# Two-temperature relaxation of a sputtered vapour in its process gas

**Student:** I have a hot metal vapour in a cooler process gas. I want the rate at which the vapour temperature falls. Which premises do I need?

**Lecturer:** These five.

1. Metal atoms have mass $m$ and number density $n_1$; gas atoms have mass $M$ and number density $n$. Both species are spatially uniform, and no walls or external forces act.
2. At the time considered, each species has a Maxwellian velocity distribution with zero mean velocity. The temperatures are $T_1$ for the metal and $T_2$ for the gas.
3. Metal and gas atoms collide as smooth elastic hard spheres. The distance between their centres at contact is $d$, so the total cross-section is $\sigma=\pi d^2$.
4. Collisions are binary, and the velocities of the partners are uncorrelated before they meet.
5. The vapour is dilute in the gas: we take the limit $n_1/n\to0$ at fixed $n$.

Temperature is defined by the mean kinetic energy per atom, so for the metal $\langle E_1\rangle=\tfrac32k_BT_1$. A negative $dT_1/dt$ means cooling.

**Student:** You list metal–gas collisions alone. Metal atoms also hit each other.

**Lecturer:** Take those collisions as elastic too. Each one conserves the summed kinetic energy of its two metal atoms, so it leaves $\langle E_1\rangle$ unchanged. The rate we want therefore comes from metal–gas collisions.

## Energy lost in one collision

**Student:** Then start with one collision. Should I track both velocities?

**Lecturer:** Replace them by the centre-of-mass velocity and the relative velocity,

$$\mathbf V=\frac{m\mathbf v_1+M\mathbf v_2}{m+M},\qquad \mathbf g=\mathbf v_1-\mathbf v_2 .$$

Solving for the metal velocity gives

$$\mathbf v_1=\mathbf V+\frac{M}{m+M}\,\mathbf g .$$

Momentum conservation keeps $\mathbf V$ fixed. Energy conservation then keeps $g=|\mathbf g|$ fixed, so the collision turns $\mathbf g$ into a vector $\mathbf g'$ of equal length. In the difference of the squares, the terms in $V^2$ and $g^2$ cancel:

$$\Delta E_1=\frac m2\left(v_1'^2-v_1^2\right)=\frac{mM}{m+M}\,\mathbf V\cdot(\mathbf g'-\mathbf g).$$

**Student:** That still contains the scattering angle. Don't I need its whole distribution?

**Lecturer:** You need the mean of $\mathbf g'$ over impact parameters. Let $\theta$ be the angle between the incoming relative path and the line of centres at contact. The impact parameter is $b=d\sin\theta$, and specular reflection gives the deflection angle $\chi=\pi-2\theta$. Hence

$$\cos\chi=-\cos2\theta=2\sin^2\theta-1=\frac{2b^2}{d^2}-1 .$$

Impact points are uniformly distributed over the disc of area $\pi d^2$, so

$$\overline{\cos\chi}=\frac{1}{\pi d^2}\int_0^d\left(\frac{2b^2}{d^2}-1\right)2\pi b\,db=1-1=0 .$$

The component of $\mathbf g'$ along $\mathbf g$ therefore averages to zero. The perpendicular components average to zero because all azimuths around $\mathbf g$ are equally likely. So $\overline{\mathbf g'}=0$, and

$$\overline{\Delta E_1}=-\frac{mM}{m+M}\,\mathbf V\cdot\mathbf g .$$

**Student:** Can that be positive? I expected the metal to lose energy.

**Lecturer:** It is positive whenever $\mathbf V\cdot\mathbf g<0$. A metal atom at rest, for instance, has $\mathbf g=-\mathbf v_2$ and $\mathbf V=M\mathbf v_2/(m+M)$, so it gains energy. The net direction of the flow appears after averaging over both distributions.

## Averaging over collisions

**Student:** Fine. I average $\overline{\Delta E_1}$ over the two Maxwellians and multiply by the mean collision frequency.

**Lecturer:** Check the weighting first. Relative to one metal atom, a gas atom moves at speed $g$ and the cross-section sweeps out a volume $\sigma g$ per unit time. The collision frequency for that relative speed is $n\sigma g$. Faster pairs collide more often, so the factor $g$ belongs inside the average:

$$\frac{d\langle E_1\rangle}{dt}=-n\sigma\,\frac{mM}{m+M}\,\big\langle g\,\mathbf V\cdot\mathbf g\big\rangle .$$

Here the angle brackets denote an average over the independent Maxwellians of $\mathbf v_1$ and $\mathbf v_2$.

**Student:** But $\mathbf V$ and $\mathbf g$ are independent for Maxwellians. Then this average vanishes and nothing cools.

**Lecturer:** Compute their covariance. Each Cartesian component of $\mathbf v_1$ has variance $k_BT_1/m$, and each component of $\mathbf v_2$ has variance $k_BT_2/M$. For components $i$ and $j$,

$$\langle V_ig_j\rangle=\delta_{ij}\left[\frac{m}{m+M}\frac{k_BT_1}{m}-\frac{M}{m+M}\frac{k_BT_2}{M}\right]=\delta_{ij}\,\frac{k_B(T_1-T_2)}{m+M}.$$

This is zero for equal temperatures, and there your independence holds. For unequal temperatures the two vectors are correlated, and this correlation carries the heat flow.

**Student:** Then the average of $g\,\mathbf V\cdot\mathbf g$ looks like a six-dimensional integral.

**Lecturer:** It reduces to one dimension if we split off the part of $\mathbf V$ that follows $\mathbf g$. Each component of $\mathbf g$ has variance

$$s^2=\frac{k_BT_1}{m}+\frac{k_BT_2}{M}.$$

Define

$$a=\frac{k_B(T_1-T_2)}{(m+M)s^2},\qquad \mathbf U=\mathbf V-a\,\mathbf g .$$

Then $\langle U_ig_j\rangle=\langle V_ig_j\rangle-a s^2\delta_{ij}=0$. Both $\mathbf U$ and $\mathbf g$ are linear combinations of independent Gaussian variables, so they are jointly Gaussian. Jointly Gaussian vectors with zero cross-covariance are independent. Since $\langle\mathbf U\rangle=0$,

$$\langle g\,\mathbf V\cdot\mathbf g\rangle=a\langle g^3\rangle+\langle\mathbf U\rangle\cdot\langle g\,\mathbf g\rangle=a\langle g^3\rangle .$$

**Student:** And the cubic moment?

**Lecturer:** The relative speed has the density

$$f(g)=\frac{4\pi g^2}{(2\pi s^2)^{3/2}}\,e^{-g^2/(2s^2)} .$$

Write $I_p=\int_0^\infty g^p e^{-g^2/(2s^2)}dg$. Integration by parts gives $I_p=(p-1)s^2I_{p-2}$ for $p>1$. With $I_1=s^2$, this yields $I_3=2s^4$ and $I_5=4s^2I_3$. The mean relative speed, which I call $w$, is therefore

$$w=\langle g\rangle=\frac{4\pi I_3}{(2\pi s^2)^{3/2}}=\sqrt{\frac8\pi}\,s=\sqrt{\frac{8k_B}{\pi}\left(\frac{T_1}{m}+\frac{T_2}{M}\right)},$$

and the cubic moment is

$$\langle g^3\rangle=\frac{4\pi I_5}{(2\pi s^2)^{3/2}}=4s^2w .$$

The factor $s^2$ cancels against the one in $a$:

$$\langle g\,\mathbf V\cdot\mathbf g\rangle=\frac{4k_B(T_1-T_2)}{m+M}\,w .$$

## The relaxation law

**Student:** So I insert this in the energy balance and divide by $\tfrac32k_B$.

**Lecturer:** Yes. The energy balance becomes

$$\frac32k_B\frac{dT_1}{dt}=-4n\sigma w\,\frac{mM}{(m+M)^2}\,k_B(T_1-T_2),$$

and hence

$$\boxed{\frac{dT_1}{dt}=-\frac83\,\frac{mM}{(m+M)^2}\,n\sigma\sqrt{\frac{8k_B}{\pi}\left(\frac{T_1}{m}+\frac{T_2}{M}\right)}\,(T_1-T_2)}$$

**Student:** I distrust the $8/3$. My shortcut of mean energy loss times mean collision frequency gives 2.

**Lecturer:** Let us locate the difference. Without the weight $g$, the covariance gives

$$\langle\mathbf V\cdot\mathbf g\rangle=\frac{3k_B(T_1-T_2)}{m+M}.$$

Multiplying this by $w$ gives a 3 where the weighted average has a 4. Division by $\tfrac32$ turns the 3 into your 2 and the 4 into $8/3$. The ratio is

$$\frac{\langle g^3\rangle}{\langle g^2\rangle\langle g\rangle}=\frac{4s^2w}{3s^2w}=\frac43 .$$

Your shortcut treats the energy transfer and the collision frequency as uncorrelated. Both depend on $g$, and the factor $4/3$ is the result of that dependence.

**Student:** What about the gas? The energy has to go somewhere, yet you treat $T_2$ as fixed.

**Lecturer:** Exchange the labels of the species in the derivation. The mass factor, $\sigma$ and $w$ are symmetric, so the metal heats the gas at the rate

$$\frac{dT_2}{dt}=\frac83\,\frac{mM}{(m+M)^2}\,n_1\sigma w\,(T_1-T_2).$$

It follows that $n_1\,dT_1/dt+n\,dT_2/dt=0$, which is energy conservation. If the initial temperatures are $T_{1,0}$ and $T_{2,0}$, the common final temperature $T_f$ obeys

$$T_f-T_{2,0}=\frac{n_1}{n_1+n}\,(T_{1,0}-T_{2,0}).$$

The right-hand side vanishes for $n_1/n\to0$. Premise 5 therefore makes $T_2$ a constant.

## Integrating in time

**Student:** With $T_2$ constant, the solution is an exponential in time.

**Lecturer:** It would be if $w$ were constant, but $w$ falls with $T_1$. To integrate, we must extend premise 2: the metal distribution is taken to be Maxwellian at every time, with a changing $T_1$. This is a closure assumption. The boxed rate needs the Maxwellian form at one instant, while the integrated law needs it throughout.

Collect the constants in

$$C=\frac83\frac{mM}{(m+M)^2},\qquad \kappa=Cn\sigma,$$

where $C$ is a pure number and $\kappa$ an inverse length. Let $w_\infty$ be the value of $w$ at $T_1=T_2$. From the definition of $w$,

$$w^2-w_\infty^2=\frac{8k_B}{\pi m}(T_1-T_2).$$

Differentiate this and insert $dT_1/dt=-\kappa w(T_1-T_2)$:

$$2w\frac{dw}{dt}=-\kappa w\,\frac{8k_B}{\pi m}(T_1-T_2)=-\kappa w\,(w^2-w_\infty^2).$$

Division by $2w$ gives

$$\frac{dw}{dt}=-\frac\kappa2\,(w^2-w_\infty^2).$$

**Student:** That separates. I use partial fractions?

**Lecturer:** Yes, with

$$\frac1{w^2-w_\infty^2}=\frac1{2w_\infty}\left[\frac1{w-w_\infty}-\frac1{w+w_\infty}\right].$$

Let $w_0$ be the initial value and take $T_{1,0}>T_1>T_2$. Integrating from $w$ up to $w_0$ gives the time needed to cool to $T_1$:

$$t=\frac1{\kappa w_\infty}\ln\frac{(w_0-w_\infty)(w+w_\infty)}{(w_0+w_\infty)(w-w_\infty)} .$$

**Student:** So my exponential is lost altogether?

**Lecturer:** It returns if you count collisions instead of seconds. Let $N$ be the mean number of metal–gas collisions per metal atom since the start. Then $dN/dt=n\sigma w$. Dividing the temperature equation by this rate removes $w$:

$$\frac{dT_1}{dN}=-C\,(T_1-T_2),\qquad T_1-T_2=(T_{1,0}-T_2)\,e^{-CN}.$$

Solving for the number of collisions gives

$$N=\frac1C\ln\frac{T_{1,0}-T_2}{T_1-T_2}.$$

**Student:** Neither the pressure nor the cross-section appears in $N$.

**Lecturer:** They set how quickly the collisions follow one another, through $n\sigma w$. The number needed for a given cooling depends on the masses and on the ratio of temperature differences.

## Tungsten vapour in argon

**Student:** Put in numbers: tungsten vapour at 10000 K in argon process gas at 600 K and 0.5 Pa. How long until the vapour is at 1000 K?

**Lecturer:** The masses are 183.84 amu for tungsten and 39.95 amu for argon. For the cross-section I use an assumed model value, $\sigma=$ 0.4 nm². The times and rates below are therefore results of this hard-sphere model.

The ideal-gas law gives the argon density $n=p/(k_BT_2)=$ 6.04 × 10¹⁹ m⁻³. The other quantities follow from the formulas above:

| Quantity | Value |
|---|---|
| Mass factor $C$ | 0.391 |
| Inverse length $\kappa$ | 9.44 m⁻¹ |
| Initial mean relative speed $w_0$ | 1210 m/s |
| Mean relative speed at 1000 K | 658 m/s |
| Limiting mean relative speed $w_\infty$ | 622 m/s |

The initial cooling rate is

$$-\frac{dT_1}{dt}=\kappa w_0(T_{1,0}-T_2),$$

which equals 1.08 × 10⁸ K/s. The integrated law gives 0.415 ms for cooling to 1000 K.

**Student:** If I freeze $w$ at its initial value and use an exponential, I get 0.276 ms.

**Lecturer:** That time is too short within the model, because $w$ decreases during the cooling and the collisions become less frequent. The collision count avoids the problem: cooling to 1000 K takes a mean of 8.07 collisions per tungsten atom, whatever value is assumed for $\sigma$.

The integrated law cools the vapour more slowly than your exponential with $w$ frozen at $w_0$, as the plot of $T_1-T_2$ against time shows for a start at 10000 K in argon at 600 K and 0.5 Pa, with $\sigma=$ 0.4 nm². On the logarithmic axis the exponential is a straight line; the integrated law starts with the same slope, then bends away from it and reaches the level for 1000 K later.

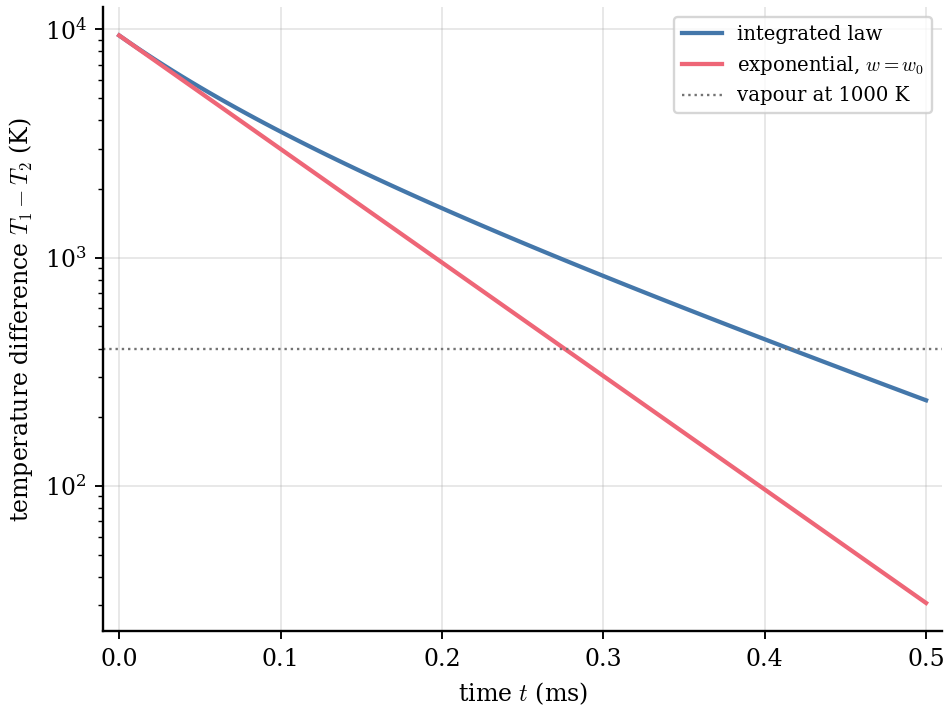

